# The Hubbard-I decoupling

## 1. Model and premises

Electrons occupy one orbital on each of the $N$ sites $\mathbf r_i$ of a periodic lattice, with the Hamiltonian

$$H=\sum_{i,l,\sigma}t_{il}\,c^\dagger_{i\sigma}c_{l\sigma}+U\sum_i n_{i\uparrow}n_{i\downarrow}.\tag{1}$$

The operators obey $\{c_{i\sigma},c^\dagger_{l\sigma'}\}=\delta_{il}\delta_{\sigma\sigma'}$ and $\{c_{i\sigma},c_{l\sigma'}\}=0$. The occupation operator is $n_{i\sigma}=c^\dagger_{i\sigma}c_{i\sigma}$, and $\bar\sigma$ is the spin opposite to $\sigma$. We set $\hbar=1$ and measure energies from the orbital level, so the chemical potential $\mu$ is not subtracted from them.

**P1.** The repulsion is $U>0$. The hopping $t_{il}$ is real and symmetric, depends on the sites through $\mathbf r_i-\mathbf r_l$, and has $t_{ii}=0$. The free band is

$$\varepsilon_{\mathbf k}=\sum_l t_{il}\,e^{-i\mathbf k\cdot(\mathbf r_i-\mathbf r_l)}.$$

**P2.** For $N\to\infty$ the band energies are distributed with a density $\rho(\varepsilon)$ of unit integral. This density is even, positive for $|\varepsilon|<D$ and zero for $|\varepsilon|>D$. The free band width is $W=2D$.

**P3.** The system is in grand-canonical equilibrium, in a translation-invariant paramagnetic state. With $n$ electrons per site, the occupation per site and spin is $\langle n_{i\sigma}\rangle=\nu=n/2$, with $0<\nu<1$. Occupations are evaluated in the limit of zero temperature.

A fourth premise, the decoupling itself, is stated in Section 6, once the equations that it closes have been derived.

## 2. The equation of motion

For fermionic operators $A$ and $B$ and a complex energy $z$ with $\operatorname{Im}z>0$, define the retarded Green's function

$$\langle\!\langle A;B\rangle\!\rangle=-i\int_0^\infty d\tau\,e^{iz\tau}\,\langle\{A(\tau),B\}\rangle,\qquad A(\tau)=e^{iH\tau}Ae^{-iH\tau}.$$

> **Predict.** Multiply this definition by $z$ and integrate by parts. Which two terms appear?

Use $-iz\,e^{iz\tau}=-\partial_\tau e^{iz\tau}$. The boundary term at infinity vanishes because $\operatorname{Im}z>0$, and the one at $\tau=0$ is the equal-time anticommutator. In the remaining integral the derivative acts on $A(\tau)$, and Heisenberg's equation gives $\partial_\tau A=-i[A,H]$. Hence

$$z\,\langle\!\langle A;B\rangle\!\rangle=\langle\{A,B\}\rangle+\langle\!\langle [A,H];B\rangle\!\rangle.\tag{2}$$

The function we want is $G_{ij}=\langle\!\langle c_{i\sigma};c^\dagger_{j\sigma}\rangle\!\rangle$. By P3 it is the same for both spins and has the Fourier representation

$$G_{ij}=\frac1N\sum_{\mathbf k}e^{i\mathbf k\cdot(\mathbf r_i-\mathbf r_j)}\,G_{\mathbf k}(z).$$

Under this transformation $\delta_{ij}$ becomes $1$, and the convolution $\sum_l t_{il}G_{lj}$ becomes $\varepsilon_{\mathbf k}G_{\mathbf k}$.

The spectral function is $A_{\mathbf k}(\omega)=-\pi^{-1}\operatorname{Im}G_{\mathbf k}(\omega+i0)$. By the spectral theorem, the equilibrium occupation of the state $\mathbf k$ is the integral of $A_{\mathbf k}$ weighted with the Fermi function. At zero temperature this gives the condition that ties $\mu$ to the filling:

$$\nu=\frac1N\sum_{\mathbf k}\int_{-\infty}^{\mu}A_{\mathbf k}(\omega)\,d\omega.\tag{3}$$

## 3. The first equation

> **Predict.** Put $A=c_{i\sigma}$ in Eq. (2). Which part of $H$ produces an operator that is not a single annihilator?

The anticommutation rules give $[c_{i\sigma},c^\dagger_{j\sigma'}c_{l\sigma'}]=\delta_{ij}\delta_{\sigma\sigma'}c_{l\sigma}$, so the hopping term returns single annihilators. In the interaction, $n_{i\bar\sigma}$ commutes with every operator of spin $\sigma$, while $[c_{i\sigma},n_{i\sigma}]=c_{i\sigma}$. Therefore

$$[c_{i\sigma},H]=\sum_l t_{il}\,c_{l\sigma}+U\,n_{i\bar\sigma}c_{i\sigma}.\tag{4}$$

The interaction has produced a product of three fermion operators. Its Green's function is the two-particle function

$$\Gamma_{ij}=\langle\!\langle n_{i\bar\sigma}c_{i\sigma};c^\dagger_{j\sigma}\rangle\!\rangle,$$

and Eq. (2) becomes

$$z\,G_{ij}=\delta_{ij}+\sum_l t_{il}\,G_{lj}+U\,\Gamma_{ij}.\tag{5}$$

> **Predict.** Suppose we closed Eq. (5) at once by replacing $n_{i\bar\sigma}$ with its average $\nu$. Would the result be right for isolated sites?

The replacement $\Gamma_{ij}\to\nu G_{ij}$ gives $G_{\mathbf k}=1/(z-\varepsilon_{\mathbf k}-\nu U)$. Without hopping this has a single pole, at $\nu U$. According to Eq. (1), however, adding an electron to an isolated site costs $0$ if the site is empty and $U$ if the opposite spin is present. The replacement has merged these two energies into their mean. To keep them apart, we leave $\Gamma_{ij}$ unfactorized and derive its own equation of motion.

## 4. The second equation

Now put $A=n_{i\bar\sigma}c_{i\sigma}$ in Eq. (2). Since $n_{i\bar\sigma}$ commutes with $c^\dagger_{j\sigma}$, the anticommutator is

$$\{n_{i\bar\sigma}c_{i\sigma},c^\dagger_{j\sigma}\}=\delta_{ij}\,n_{i\bar\sigma},$$

with the average $\nu\,\delta_{ij}$. The commutator follows from the product rule,

$$[n_{i\bar\sigma}c_{i\sigma},H]=n_{i\bar\sigma}[c_{i\sigma},H]+[n_{i\bar\sigma},H]\,c_{i\sigma}.$$

> **Predict.** Does the term proportional to $U$ now generate a product of five fermion operators?

It does not. Inserting Eq. (4) in the first term gives $U n_{i\bar\sigma}^2c_{i\sigma}$. A fermion occupation has the eigenvalues $0$ and $1$, so $n_{i\bar\sigma}^2=n_{i\bar\sigma}$, and the operator we started from comes back.

In the second term, $n_{i\bar\sigma}$ commutes with the interaction. A hop onto site $i$ raises this occupation by one and a hop away lowers it by one, so

$$J_i\equiv[n_{i\bar\sigma},H]=\sum_l t_{il}\left(c^\dagger_{i\bar\sigma}c_{l\bar\sigma}-c^\dagger_{l\bar\sigma}c_{i\bar\sigma}\right).$$

Collecting the pieces gives

$$[n_{i\bar\sigma}c_{i\sigma},H]=U\,n_{i\bar\sigma}c_{i\sigma}+\sum_l t_{il}\,n_{i\bar\sigma}c_{l\sigma}+J_i\,c_{i\sigma},$$

and the second equation of motion reads

$$(z-U)\,\Gamma_{ij}=\nu\,\delta_{ij}+\sum_l t_{il}\,\langle\!\langle n_{i\bar\sigma}c_{l\sigma};c^\dagger_{j\sigma}\rangle\!\rangle+\langle\!\langle J_i\,c_{i\sigma};c^\dagger_{j\sigma}\rangle\!\rangle.\tag{6}$$

No factorization has entered Eqs. (5) and (6). Both new functions in Eq. (6) carry a hopping amplitude, and because $t_{ii}=0$, each of their terms involves two different sites. In the first, the electron of spin $\sigma$ hops. In the second, the electron of spin $\bar\sigma$ hops.

## 5. The isolated site

> **Predict.** Set all $t_{il}$ to zero. Where are the poles of $G$, and what are their weights?

Without hopping, the two equations close. Equation (6) gives $\Gamma_{ii}=\nu/(z-U)$, and Eq. (5) then gives the atomic Green's function

$$g(z)=\frac1z\left(1+\frac{\nu U}{z-U}\right)=\frac{1-\nu}{z}+\frac{\nu}{z-U}.\tag{7}$$

The pole at $0$ has the weight $1-\nu$, the probability that the opposite spin is absent. The pole at $U$ has the weight $\nu$, the probability that it is present. Over a common denominator,

$$g(z)=\frac{z-a}{z(z-U)},\qquad a=(1-\nu)U,\tag{8}$$

so $g$ has a zero at $z=a$, between its two poles.

## 6. The decoupling

**P4 (Hubbard-I decoupling).** In the intersite terms of Eq. (6), the operator pairs of spin $\bar\sigma$ are replaced by their equilibrium averages:

$$\langle\!\langle n_{i\bar\sigma}c_{l\sigma};c^\dagger_{j\sigma}\rangle\!\rangle\to\nu\,G_{lj}\quad(l\ne i),\qquad\langle\!\langle J_i\,c_{i\sigma};c^\dagger_{j\sigma}\rangle\!\rangle\to\langle J_i\rangle\,G_{ij}.$$

The on-site function $\Gamma_{ij}$ is kept. The chemical potential is fixed by Eq. (3), evaluated with the resulting Green's function. This premise is an approximation, and the results below are properties of the equations that it closes.

> **Predict.** What is $\langle J_i\rangle$? Recall that $J_i$ is a commutator with $H$.

The equilibrium density operator $\hat w$ commutes with $H$. The cyclic property of the trace then gives

$$\langle J_i\rangle=\operatorname{Tr}\big(\hat w\,[n_{i\bar\sigma},H]\big)=\operatorname{Tr}\big([H,\hat w]\,n_{i\bar\sigma}\big)=0.$$

The term in which the opposite spin hops thus drops out. After Fourier transformation, Eqs. (5) and (6) are two linear equations at each $\mathbf k$:

$$z\,G_{\mathbf k}=1+\varepsilon_{\mathbf k}G_{\mathbf k}+U\,\Gamma_{\mathbf k},\qquad(z-U)\,\Gamma_{\mathbf k}=\nu\,(1+\varepsilon_{\mathbf k}G_{\mathbf k}).$$

> **Predict.** The combination $1+\varepsilon_{\mathbf k}G_{\mathbf k}$ occurs in both equations. What multiplies it once $\Gamma_{\mathbf k}$ is eliminated?

Solve the second equation for $\Gamma_{\mathbf k}$, insert it in the first and divide by $z$:

$$G_{\mathbf k}=\frac1z\left(1+\frac{\nu U}{z-U}\right)(1+\varepsilon_{\mathbf k}G_{\mathbf k})=g(z)\,(1+\varepsilon_{\mathbf k}G_{\mathbf k}).$$

The factor is the atomic function of Eq. (7), taken at the filling of the lattice. Dividing by $g\,G_{\mathbf k}$ gives the central result:

$$\boxed{G_{\mathbf k}^{-1}(z)=g^{-1}(z)-\varepsilon_{\mathbf k}}\tag{9}$$

Two limits check it. Without hopping, $G_{\mathbf k}=g$. For $U\to0$, $g=1/z$, and $G_{\mathbf k}=1/(z-\varepsilon_{\mathbf k})$ is the solution of Eq. (5) for free electrons.

Define the self-energy by $G_{\mathbf k}^{-1}=z-\varepsilon_{\mathbf k}-\Sigma$. Equations (8) and (9) give

$$\Sigma(z)=z-\frac{z(z-U)}{z-a}=\frac{\nu Uz}{z-a}=\nu U+\frac{\nu(1-\nu)U^2}{z-a}.\tag{10}$$

This is the self-energy of the isolated site, and it is independent of $\mathbf k$. It consists of the mean shift $\nu U$ found in Section 3 and a pole at the zero of $g$.

## 7. Poles and weights

> **Predict.** How many poles does $G_{\mathbf k}$ have at each $\mathbf k$? Can one of them lie at $z=a$?

Write $\varepsilon$ for $\varepsilon_{\mathbf k}$ and insert Eq. (8) in Eq. (9):

$$G_{\mathbf k}(z)=\frac{z-a}{z^2-(U+\varepsilon)z+a\varepsilon}.\tag{11}$$

The denominator is quadratic, with the discriminant

$$(U+\varepsilon)^2-4(1-\nu)U\varepsilon=\varepsilon^2-2(1-2\nu)U\varepsilon+U^2.$$

Completing the square shows that this equals $S^2$, where

$$S=\sqrt{x^2+4\nu(1-\nu)U^2},\qquad x=\varepsilon-(1-2\nu)U.$$

There are therefore two real poles,

$$E_\pm(\varepsilon)=\frac{U+\varepsilon\pm S}{2}.\tag{12}$$

Subtracting $a$ gives $E_\pm-a=(x\pm S)/2$. Since $U>0$ and $0<\nu<1$, we have $S>|x|$, and hence

$$E_-(\varepsilon)<a<E_+(\varepsilon)\tag{13}$$

for every $\varepsilon$. As $\mathbf k$ runs over the Brillouin zone, $E_-$ traces the lower Hubbard band and $E_+$ the upper one, and neither reaches $a$.

The residues of Eq. (11) are $(E_\pm-a)/(E_\pm-E_\mp)$. With $E_+-E_-=S$, the partial fractions are

$$G_{\mathbf k}=\frac{Z_-}{z-E_-}+\frac{Z_+}{z-E_+},\qquad Z_\pm(\varepsilon)=\frac12\left(1\pm\frac xS\right).\tag{14}$$

The spectral function is thus $A_{\mathbf k}=Z_-\delta(\omega-E_-)+Z_+\delta(\omega-E_+)$. The two weights add up to one, and each lies strictly between $0$ and $1$.

> **Predict.** Differentiate Eq. (12) with respect to $\varepsilon$. Where have you seen the result?

Since $dS/d\varepsilon=x/S$, the slope equals the weight:

$$\frac{dE_\pm}{d\varepsilon}=Z_\pm>0.\tag{15}$$

Each band rises monotonically with $\varepsilon$, so its edges are $E_\pm(-D)$ and $E_\pm(D)$.

Equation (15) also gives the density of states per site and spin, $\mathcal A(\omega)=\int\rho(\varepsilon)A_{\mathbf k}(\omega)\,d\varepsilon$. Integrating a delta function over $\varepsilon$ produces the factor $1/Z_\pm$, which cancels the weight. By Eq. (9), a pole lies at $\omega$ when $\varepsilon=g^{-1}(\omega)$. Therefore

$$\mathcal A(\omega)=\rho\!\left(\frac{\omega(\omega-U)}{\omega-a}\right).\tag{16}$$

## 8. Half filling

For $n=1$ we have $\nu=1/2$, $a=U/2$ and $x=\varepsilon$. Equations (12) and (14) become

$$\boxed{E_\pm=\frac U2+\frac{\varepsilon_{\mathbf k}}2\pm\frac12\sqrt{\varepsilon_{\mathbf k}^2+U^2}},\qquad Z_\pm=\frac12\left(1\pm\frac{\varepsilon_{\mathbf k}}{\sqrt{\varepsilon_{\mathbf k}^2+U^2}}\right).\tag{17}$$

> **Predict.** How many electrons per site and spin does the full lower band hold? Is there a threshold in $U$ below which the system is a metal?

The second term of $Z_-$ is odd in $\varepsilon$ and $\rho$ is even, so $\int\rho\,Z_-\,d\varepsilon=1/2$. Equation (3) is therefore satisfied with the lower band full, the upper band empty and $\mu$ between them. The gap is the distance from the top of the lower band to the bottom of the upper band:

$$\Delta=E_+(-D)-E_-(D)=\sqrt{D^2+U^2}-D=\frac{U^2}{\sqrt{D^2+U^2}+D}.\tag{18}$$

The last form is positive, so **the half-filled system has a gap for every $U>0$**, with no threshold. For $U\ll W$ the gap tends to $U^2/W$, and for $U\gg W$ it tends to $U-W/2$. The pole of the self-energy, at $U/2$, lies at its centre.

> **Predict.** How wide is each Hubbard band at large $U$, and how does that width change when $U$ is lowered?

The square root in Eq. (17) has the same value at $\varepsilon=D$ and at $\varepsilon=-D$, so it cancels in the difference of the edges:

$$E_\pm(D)-E_\pm(-D)=D=\frac W2.\tag{19}$$

For the symmetric band of P2, the width is $W/2$ at every $U>0$. What changes with $U$ is the dispersion within that width.

For large $U$, write $S-U=\varepsilon^2/(S+U)$, which lies between $0$ and $D^2/(2U)$. Then

$$E_-\simeq\frac{\varepsilon_{\mathbf k}}2,\qquad E_+\simeq U+\frac{\varepsilon_{\mathbf k}}2,\qquad Z_\pm\to\frac12,$$

where the energies differ from Eq. (17) by at most $D^2/(4U)$. Each Hubbard band becomes a copy of the free band, **narrowed to $W/2$** and carrying half the weight at each $\mathbf k$.

For $U\to0$, Eq. (17) gives $E_\pm\to(\varepsilon\pm|\varepsilon|)/2$. Each branch follows the free band over one half of the range of $\varepsilon$, with weight tending to one, and is flat over the other half, with weight tending to zero. The two Hubbard bands then join into the free band as its lower and upper halves.

## 9. The Fermi volume

Luttinger's theorem applies at zero temperature to a translation-invariant normal Fermi liquid that is connected to the free gas by perturbation theory in $U$. It states that the fraction $V_F$ of the Brillouin zone in which $G_{\mathbf k}(\mu)>0$ equals the number of electrons per site and spin:

$$V_F=\nu\qquad\text{(Luttinger)}.$$

The half-filled state has no Fermi surface, so we test this relation for $0<n<1$, that is, for $\nu<1/2$.

First we locate $\mu$. At fixed $\nu$ and $U$, the ratio $x/S$ is an odd, increasing function $F(x)$. For $\nu<1/2$ we have $x<\varepsilon$, and so $Z_->[1-F(\varepsilon)]/2$. Integrating with the even density $\rho$ shows that the full lower band would hold more than $1/2$, and hence more than $\nu$. The chemical potential therefore lies inside the lower band.

By Eq. (15), the occupied states are those with $\varepsilon_{\mathbf k}$ below a value $\varepsilon_F$, and Eq. (3) becomes

$$\nu=\int_{-D}^{\varepsilon_F}\rho(\varepsilon)\,Z_-(\varepsilon)\,d\varepsilon,\qquad\mu=E_-(\varepsilon_F).\tag{20}$$

The integrand is positive inside the band, so this equation fixes $\varepsilon_F$ uniquely.

> **Predict.** Every occupied $\mathbf k$ contributes $Z_-$ to the particle number. Is the Fermi volume larger or smaller than Luttinger's value?

To find the region where $G_{\mathbf k}(\mu)>0$, factorize Eq. (11):

$$G_{\mathbf k}(\mu)=\frac{\mu-a}{\mu-E_+}\cdot\frac1{\mu-E_-}.$$

Equation (13) gives $\mu<a<E_+$, so the first factor is positive. The sign is that of $\mu-E_-$, which is positive for $\varepsilon_{\mathbf k}<\varepsilon_F$. Hence

$$V_F=\int_{-D}^{\varepsilon_F}\rho(\varepsilon)\,d\varepsilon.\tag{21}$$

Subtract Eq. (20) and use $1-Z_-=Z_+$:

$$\boxed{V_F-\nu=\int_{-D}^{\varepsilon_F}\rho(\varepsilon)\,Z_+(\varepsilon)\,d\varepsilon>0}\tag{22}$$

**The Hubbard-I Fermi volume violates Luttinger's relation for every $U>0$ and $0<n<1$.** Each state inside the Fermi surface has the part $Z_+$ of its weight in the empty upper band, so more states are needed to hold the same number of electrons. The metal defined by P1–P4 is therefore not a Fermi liquid in the sense of the theorem.

> **Predict.** What does $V_F$ become for $U\to\infty$?

In this limit $x/S\to-(1-2\nu)$ uniformly over the band, so $Z_-\to1-\nu$. Equation (20) reduces to $\nu=(1-\nu)V_F$, which gives

$$V_F\to\frac{\nu}{1-\nu}=\frac{n}{2-n}.\tag{23}$$

As $n$ approaches $1$ from below, this volume fills the whole zone, whereas Luttinger's value approaches half of it.

## 10. Numerical illustration: a semi-elliptic band

As a one-band model for an oxide such as V$_2$O$_3$, take the semi-elliptic density

$$\rho(\varepsilon)=\frac{2}{\pi D^2}\sqrt{D^2-\varepsilon^2},\qquad|\varepsilon|\le D,$$

which satisfies P2. Assume a band width $W$ of 2 eV and a repulsion $U$ of 3 eV. The shape and both energies are assumed, so the results belong to the model and not to the material.

At half filling, Eq. (17) gives these edges and weights:

| Band | Bottom (eV) | Top (eV) | Weight at bottom | Weight at top |
|---|---|---|---|---|
| Lower | -0.581 | 0.419 | 0.658 | 0.342 |
| Upper | 2.581 | 3.581 | 0.342 | 0.658 |

Each band is 1.000 eV wide, in agreement with Eq. (19). The gap of Eq. (18) is 2.162 eV, which exceeds the large-$U$ form $U-W/2$, equal to 2.000 eV.

Now lower the filling $n$ to 0.8 electrons per site, so that $\nu$ is 0.400.

> **Predict.** The free band is less than half full. Does the Hubbard-I Fermi surface lie below or above the band centre $\varepsilon=0$?

Substitute $\varepsilon=-D\cos\theta$, which turns $\rho\,d\varepsilon$ into $(2/\pi)\sin^2\theta\,d\theta$. Equations (20) and (21) become

$$\nu=\frac2\pi\int_0^{\theta_F}\sin^2\theta\;Z_-(-D\cos\theta)\,d\theta,\qquad V_F=\frac{\theta_F-\sin\theta_F\cos\theta_F}{\pi},$$

with $Z_-$ taken from Eq. (14) at the new filling. Solving the first equation numerically gives an angle $\theta_F$ of 1.76 rad. The Fermi surface then lies above the band centre, at a band energy $\varepsilon_F$ of 0.185 eV. The chemical potential is 0.108 eV, and the pole at the Fermi surface has the weight 0.570. As a check, integrating the density of states of Eq. (16) from the bottom of the lower band up to this chemical potential returns 0.400 electrons per site and spin.

Luttinger's relation $V_F=\nu$ would place the Fermi surface below the band centre, at a band energy of −0.158 eV. The Hubbard-I surface encloses the fraction 0.617 of the Brillouin zone, which lies between Luttinger's value, 0.400, and the infinite-$U$ value of Eq. (23), 0.667. The occupied states carry a mean weight $\nu/V_F$ of 0.648, so the Fermi volume of the model is 1.54 times the volume that Luttinger's theorem requires.

The excess of the Hubbard-I Fermi volume over Luttinger's line $V_F=\nu$ is small in a dilute band and grows steadily as $n$ approaches $1$. The figure shows $V_F$ from Eqs. (20) and (21) against the filling, for the semi-elliptic band with a width $W$ of 2 eV. For a repulsion of 3 eV the curve already runs close to the infinite-$U$ limit of Eq. (23), and even for the weak repulsion $U=W/4$ it rises far above Luttinger's value near half filling.

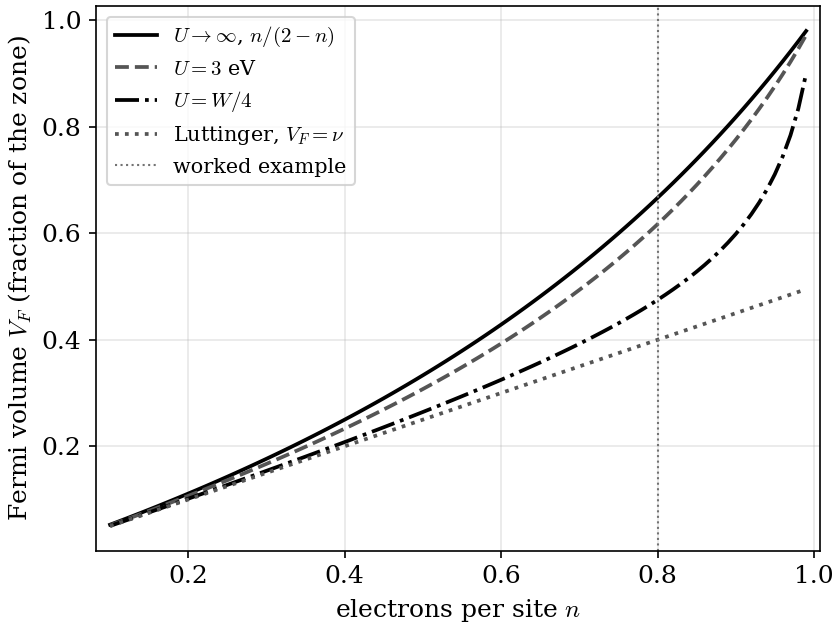

